# Threshold thickness of a polarisation cap for a hole-gas contact

Negative bound charge at the bottom of a polar cap attracts holes, while the barrier at the metal on top of the cap holds the valence band away from the Fermi level. The balance of the two fixes a threshold thickness $t_c$ and, above it, the sheet density $p$ of a two-dimensional hole gas.

## Premises and conventions

The coordinate $z$ points upward along the growth direction. The underlying layer fills $z<0$, the cap $0<z<t$ and the metal $z>t$, and all three are laterally uniform. Units are SI, $q>0$ is the elementary charge, and $F$ is the $z$ component of the electric field.

1. **Cap.** It has permittivity $\varepsilon$ and a uniform zero-field polarisation $P_c$ along $z$, so its displacement is $D=\varepsilon F+P_c$. Neither the cap nor its lower interface contains dopants or charged defects.
2. **Underlying layer.** It has zero-field polarisation $P_s<P_c$ and carries no free charge and no field.
3. **Contact.** The stack is in equilibrium at zero temperature, with one Fermi level $E_F$. The hole barrier $\phi=E_F-E_V(t)>0$ is an energy, measured to the valence-band edge $E_V$ of the cap. It is independent of thickness, field and strain.
4. **Band offset.** The valence-band edge of the underlying layer lies far enough below that of the cap to keep the holes on the cap side of the interface.
5. **Hole states.** The holes form a sheet at $z=0$ and occupy one parabolic band with isotropic mass $m$ and two spin states. Their confinement energy is set to zero, so their lowest level coincides with the band edge at $z=0$.

## Step 1: The bound charge

> **Predict.** The polarisation steps up from $P_s$ to $P_c$ on entering the cap from below. What is the sign of the charge at the step?

A polarisation $P(z)$ carries a bound charge density $-dP/dz$. The field-induced part of the polarisation is already contained in $\varepsilon$, so we integrate the zero-field part across the interface:

$$-\int_{0^-}^{0^+}\frac{dP}{dz}\,dz=-(P_c-P_s)\equiv-\sigma .$$

The sheet charge is negative, with magnitude $\sigma=P_c-P_s$.

## Step 2: The field in the cap

> **Predict.** If holes gather at the interface, do they strengthen or weaken the field in the cap?

Gauss's law equates the jump in $D$ to the free sheet charge $qp$. Just above the sheet $D=\varepsilon F+P_c$, and just below it $D=P_s$ by premise 2. Hence $\varepsilon F+P_c-P_s=qp$, or

$$F=-\frac{\sigma-qp}{\varepsilon}. \tag{1}$$

The interior of the cap is uncharged, so this field is uniform. For $qp<\sigma$ it points from the metal down to the interface and pushes holes that way. Each added hole cancels part of the bound charge and weakens the field.

## Step 3: The band edge at the interface

> **Predict.** On going down from the metal, does the valence-band edge approach the Fermi level or move away from it?

Define $U(z)=E_F-E_V(z)$, the energy of a hole at the band edge measured from the Fermi level. Electron energies vary with the electrostatic potential $\psi$ as $-q\psi$, and $F=-d\psi/dz$. Therefore $dE_V/dz=qF$, and (1) gives

$$\frac{dU}{dz}=-qF=\frac{q(\sigma-qp)}{\varepsilon}.$$

Integrating down from $U(t)=\phi$ gives the value at the interface:

$$U_0=\phi-\frac{qt}{\varepsilon}(\sigma-qp). \tag{2}$$

The band edge rises toward the Fermi level with depth. No band offset appears in (2), because both $\phi$ and $U_0$ refer to the band edge of the cap.

## Step 4: The threshold

> **Predict.** Set $p=0$ in (2). At what thickness does it first become favourable to put a hole at the interface?

At zero temperature, hole states of negative energy are filled and those of positive energy are empty. Thus $p>0$ when $U_0<0$, and $p=0$ otherwise. For an empty interface, (2) reads $U_0=\phi\,(1-t/t_c)$, where

$$\boxed{t_c=\frac{\varepsilon\phi}{q\sigma}} \tag{3}$$

There are two cases.

- For $t\le t_c$, any $p>0$ would make $U_0$ positive by (2), which contradicts the filling rule. Hence $p=0$.
- For $t>t_c$, the choice $p=0$ would make $U_0$ negative and leave states of negative energy empty. Hence $p>0$.

Under the premises, the hole gas exists if and only if $t>t_c$. At the threshold the unscreened field, of magnitude $\sigma/\varepsilon$, drops the voltage $\phi/q$ across the cap.

## Step 5: The density above threshold

> **Predict.** As the cap thickens further, does the hole density grow without limit or saturate?

A filled circle of radius $k_F$ in wave-vector space holds $p=k_F^2/(2\pi)$ holes per area, spin included. The highest kinetic energy is $\hbar^2k_F^2/(2m)=-U_0$, so

$$p=-gU_0,\qquad g=\frac{m}{\pi\hbar^2}.$$

Insert (2) and collect the terms in $p$:

$$p\left(1+\frac{gq^2t}{\varepsilon}\right)=g\left(\frac{q\sigma t}{\varepsilon}-\phi\right).$$

Dividing by $gq^2/\varepsilon$ and using (3) gives

$$p=\frac{\sigma}{q}\,\frac{t-t_c}{t+\lambda},\qquad \lambda=\frac{\varepsilon}{q^2g}. \tag{4}$$

The length $\lambda$ represents the energy cost of filling the band. It lowers the density by the factor $t/(t+\lambda)$ and leaves the threshold unchanged. We now add the premise of a large density of states, $\lambda\ll t$. In the limit $\lambda/t\to0$, (4) becomes

$$\boxed{p=\frac{\sigma}{q}-\frac{\varepsilon\phi}{q^2t}=\frac{\sigma}{q}\left(1-\frac{t_c}{t}\right)\qquad(t>t_c)} \tag{5}$$

The density reaches half of $\sigma/q$ at $t=2t_c$ and saturates at $\sigma/q$ as $t\to\infty$.

Substituting (5) into (1) and (2) gives $F=-\phi/(qt)$ and $U_0=0$. The barrier between metal and hole gas is then a triangle of height $\phi$ and width $t$, whatever the value of $\sigma$. Of the bound charge, the amount $\varepsilon\phi/(qt)$ sustains this triangle, and holes compensate the remainder.

## Step 6: The effect of confinement on the threshold

> **Predict.** If the lowest hole level lies an energy $E_1$ above $U_0$, which way does the threshold move?

For this step we drop the zero confinement energy of premise 5. Filling now starts at $U_0+E_1=0$. At that point $p$ is still zero, so (2) gives the larger threshold $t_c'=\varepsilon(\phi+E_1)/(q\sigma)$.

To find $E_1$, treat the interface as a hard wall and continue the linear potential of the empty cap to all $z>0$. The envelope function $\chi$ obeys

$$-\frac{\hbar^2}{2m}\chi''+\frac{q\sigma}{\varepsilon}z\,\chi=E_1\chi .$$

With the length $\ell=[\hbar^2\varepsilon/(2mq\sigma)]^{1/3}$ and $E_1=\xi q\sigma\ell/\varepsilon$, this is Airy's equation, whose decaying solution is $\mathrm{Ai}(z/\ell-\xi)$. The wall requires $\mathrm{Ai}(-\xi)=0$, and the smallest root is $\xi$ = 2.338. Therefore

$$t_c'=t_c+\xi\ell . \tag{6}$$

In this hard-wall model, (6) reduces to (3) when $\xi\ell\ll t_c$, which is the same as $E_1\ll\phi$.

## Step 7: Partial relaxation

> **Predict.** A compressed cap relaxes and loses piezoelectric charge. What happens to $t_c$?

Take a linearly elastic cap of hexagonal symmetry, with its polar axis along $z$, on an unstrained layer. Let $a_c$ and $a_s$ be their unstrained in-plane lattice constants, so that the misfit is $f=(a_s-a_c)/a_c$. Define the degree of relaxation $r$, between 0 and 1, through the in-plane strain $u_\parallel=(1-r)f$. We take $r$ as uniform and independent of $t$, and we omit any stress produced by the field.

With elastic constants $C_{13}$ and $C_{33}$, zero normal stress means $2C_{13}u_\parallel+C_{33}u_z=0$. The normal strain is thus $u_z=-2(C_{13}/C_{33})u_\parallel$. With piezoelectric coefficients $e_{31}$ and $e_{33}$, the strain adds the polarisation

$$2e_{31}u_\parallel+e_{33}u_z=(1-r)\sigma_0,\qquad \sigma_0=2f\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right).$$

For compression ($f<0$) with $e_{31}<0$, $e_{33}>0$ and positive elastic constants, $\sigma_0$ is positive. Let $\Delta P$ be the spontaneous polarisation of the cap minus that of the underlying layer. Then

$$\sigma=\Delta P+(1-r)\sigma_0,\qquad t_c=\frac{\varepsilon\phi}{q\,[\Delta P+(1-r)\sigma_0]} . \tag{7}$$

Relaxation raises the threshold as long as $\sigma$ stays positive. Setting $t_c=t$ shows that a cap of fixed thickness holds a hole gas for $r<r_c$, where

$$r_c=1-\frac{1}{\sigma_0}\left(\frac{\varepsilon\phi}{qt}-\Delta P\right). \tag{8}$$

## Numerical illustration: a partly relaxed InGaN cap

Consider a model of an InGaN cap on GaN with thickness $t$ = 6 nm. All the parameters in the following table are assumed, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| Relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Hole barrier $\phi$ | 0.8 eV |
| Misfit $f$ | −0.02 |
| $e_{31}$ and $e_{33}$ | −0.4 and 0.8 C/m² |
| $C_{13}$ and $C_{33}$ | 100 and 400 GPa |
| Spontaneous difference $\Delta P$ | 0.002 C/m² |
| Hole mass in electron masses | 1.5 |

These give $\sigma_0$ = 0.0240 C/m². The barrier term in (5) is $\varepsilon\phi/(q^2t)$ = 7.37 × 10¹² cm⁻², whatever the relaxation.

> **Predict.** Relaxing from $r=0$ to $r$ = 0.4 removes 37 % of the bound charge. Does the hole density fall by a smaller or a larger fraction?

Equations (5) and (7) give:

| $r$ | $\sigma$ (C/m²) | $t_c$ (nm) | $p$ (cm⁻²) |
|---|---|---|---|
| 0 | 0.0260 | 2.72 | 8.86 × 10¹² |
| 0.4 | 0.0164 | 4.32 | 2.87 × 10¹² |
| 0.7 | 0.00920 | 7.70 | 0 |

The hole density falls by the larger fraction, 68 %. The barrier term is fixed, so the whole loss in $\sigma/q$ is taken from $p$, which is smaller than $\sigma/q$ to begin with.

For the middle row, band filling has $\lambda$ = 0.0882 nm and multiplies the density by 0.986. The hard-wall model of Step 6 gives $E_1$ = 0.22 eV and moves the threshold from 4.32 nm to 5.52 nm, which is still below the thickness of the cap.

With zero confinement energy, (8) places the loss of the hole gas at $r_c$ = 0.59. The last row lies beyond this value. Its threshold exceeds the thickness of the cap, the valence-band edge at the interface stays 0.18 eV below the Fermi level, and no hole gas forms.

The plot below shows the density (5) against cap thickness for the three degrees of relaxation, each held fixed as $t$ varies, with the assumed parameters of the table and zero confinement energy. Each curve leaves zero at its own $t_c$ and rises toward $\sigma/q$, so relaxation both delays the onset and lowers the saturation density. The vertical line at $t$ = 6 nm lies above the thresholds for $r=0$ and $r$ = 0.4, but below the 7.70 nm needed for $r$ = 0.7.

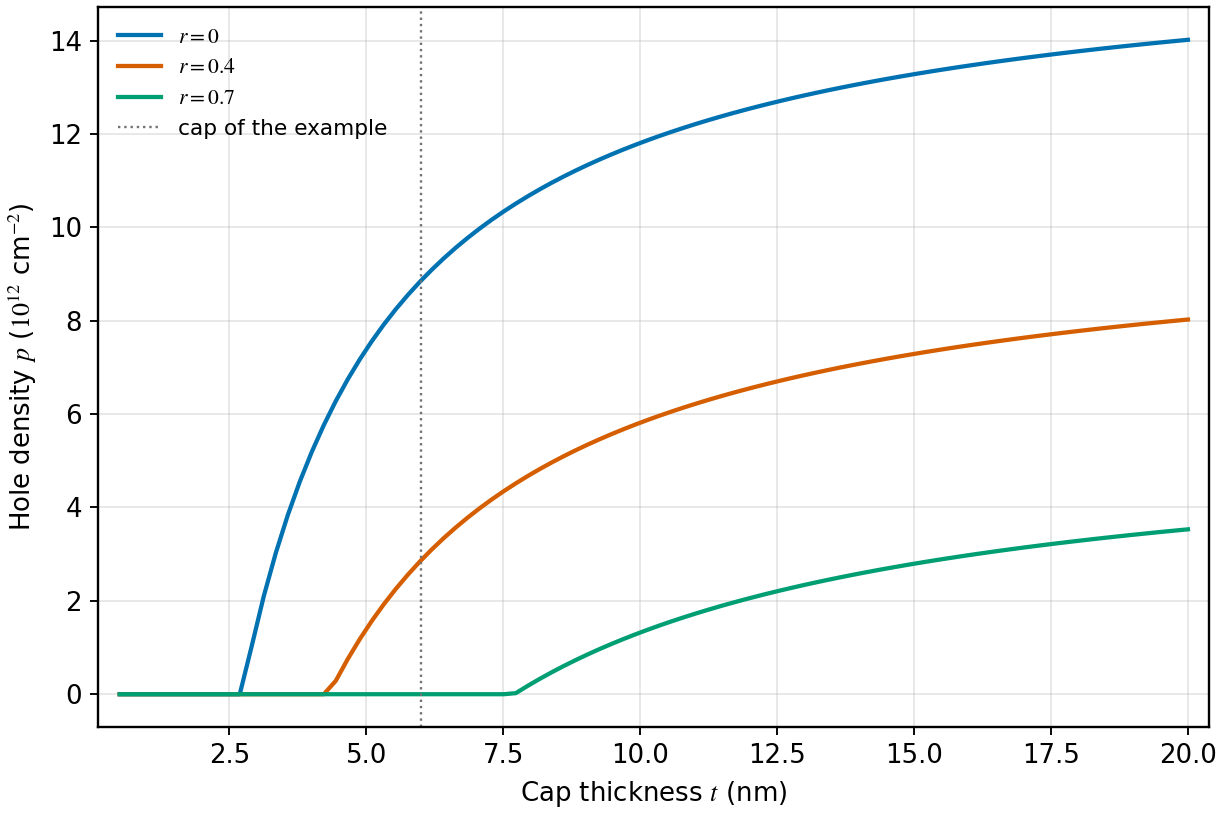

